# How does the Ewald energy of fcc aluminium scale?

**Question.** I treat fcc aluminium as point ions with $Z=3$ in a uniform electron background. How does its electrostatic energy depend on density, on $Z$ and on the Ewald parameter $\eta$? Where are the crossovers?

## Answer

**Formula.** I use Gaussian units (in SI, $e^2$ becomes $e^2/4\pi\varepsilon_0$). Let $n$ be the ion density and $C$ the potential per unit ion charge at an ion, without its own contribution. With zero cell-averaged potential the background adds no energy, so $E/N=Z^2e^2C/2$. From $1/r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-t^2r^2}dt$,

$$C=\frac{2}{\sqrt\pi}\int_0^\infty\Big[\sum_{R}e^{-t^2R^2}-n\frac{\pi^{3/2}}{t^3}-1\Big]dt ,$$

where the sum includes $R=0$. Split the integral at $t=\eta$ and apply Poisson summation below it:

$$C=\sum_{R\ne0}\frac{\mathrm{erfc}(\eta R)}{R}+4\pi n\sum_{G\ne0}\frac{e^{-G^2/4\eta^2}}{G^2}-\frac{2\eta}{\sqrt\pi}-\frac{\pi n}{\eta^2}.$$

The split point is arbitrary, so $C$ is independent of $\eta$.

**Dimensional analysis.** For a fixed lattice shape the one remaining length is $s=(3/4\pi n)^{1/3}$, so $C=-A/s$. Define $r_s$ by $s=Z^{1/3}r_sa_B$, with $a_B$ the Bohr radius. Then

$$\frac EN=-\frac{AZ^2e^2}{2s}=-\frac{AZ^{5/3}}{r_s}\ \text{Ry}.$$

| Lattice | $A$ |
|---|---|
| bcc | 1.79186 |
| fcc | 1.79175 |
| hcp (ideal) | 1.79168 |
| sc | 1.76012 |

For hcp, $R$ runs from one site to all others, and each $G$ term carries $|1+e^{i\mathbf G\cdot\boldsymbol\tau}|^2/4$, with $\boldsymbol\tau$ joining the two sites of the cell.

**Small and large $\eta$.** In fcc with cubic edge $a$, set $x=\eta a$. The nearest shells are 12 neighbours at $a/\sqrt2$ and 8 vectors $G=2\pi\sqrt3/a$. They give the leading corrections to keeping one sum:

- $x\to0$: dropping the $G$ sum omits $\frac{32}{3\pi}e^{-3\pi^2/x^2}$ from $Ca$.
- $x\to\infty$: dropping the $R$ sum omits $\frac{24}{\sqrt\pi\,x}e^{-x^2/2}$.

The exponents match at $x=(6\pi^2)^{1/4}=$ 2.77.

Both sums are positive, so dropping both gives a lower bound on $C$. It is highest at $\eta=\sqrt\pi\,n^{1/3}$, or $x=$ 2.81 for fcc:

$$C\ge-3n^{1/3}\quad\Rightarrow\quad A\le3\Big(\frac{3}{4\pi}\Big)^{1/3}.$$

This bound is 1.861.

$x=\eta a$ is varied for fcc at fixed $a$, and the curves show $Ca$ with both lattice sums, with only one of them, and with neither. The full result stays flat, while the $R$ sum alone suffices at small $x$ and the $G$ sum alone at large $x$. Without either sum the curve stays below the full result and comes closest to it near the marked $x=$ 2.77, where the exponents match.

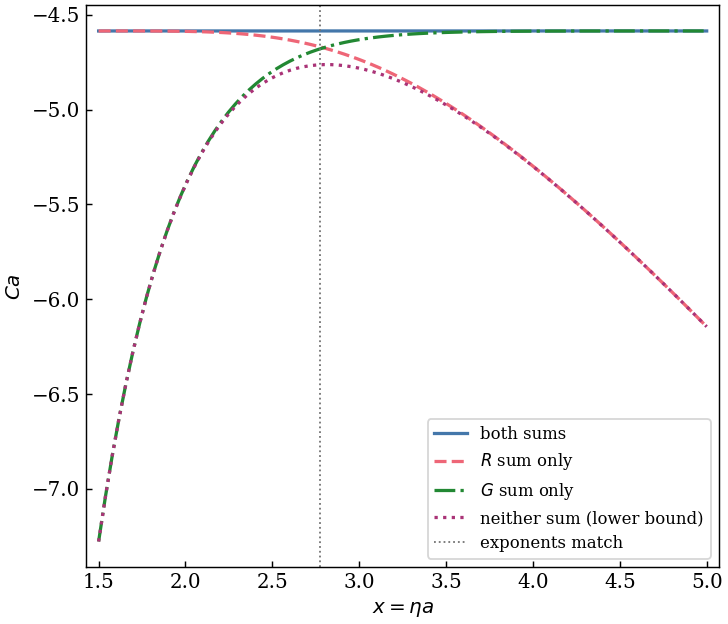

**Density and $Z$.** The electrostatic energy is a pure power law, so a crossover needs a second energy. Take the kinetic energy of uniform, unpolarized, noninteracting electrons, $T/N=Zk/r_s^2$ Ry with $k=\frac35(9\pi/4)^{2/3}$. With $y=Z^{2/3}r_s$ and $y_\times=k/A$,

$$\frac{T+E}{N}=\frac{Zk}{r_s^2}\Big(1-\frac{y}{y_\times}\Big)=-\frac{AZ^{5/3}}{r_s}\Big(1-\frac{y_\times}{y}\Big)\ \text{Ry}.$$

Kinetic energy leads for $y\ll y_\times$ (high density), electrostatic energy for $y\gg y_\times$. For fcc $y_\times=$ 1.23, which for $Z=3$ means $r_s=$ 0.593.

**Numbers for your case.** I assume a cubic edge $a=$ 0.40 nm, so these are model values:

- $r_s=$ 2.05
- $|E|/N=$ 74.3 eV per ion, with $E<0$
- $T/N=$ 21.5 eV per ion
- $|E|/T=$ 3.45, on the electrostatic side of the crossover
- matching exponents at $\eta=$ 6.94 nm⁻¹

Since $E\propto1/a$, thermal expansion alone, with the ions fixed at their lattice sites, changes $E/N$ by $-\alpha E/N$ per kelvin. The compiled linear expansion of aluminium, $\alpha=$ 23.1 ppm/K at 293 K (Kaye and Laby Online), raises the model's $E/N$ by 1.72 meV/K.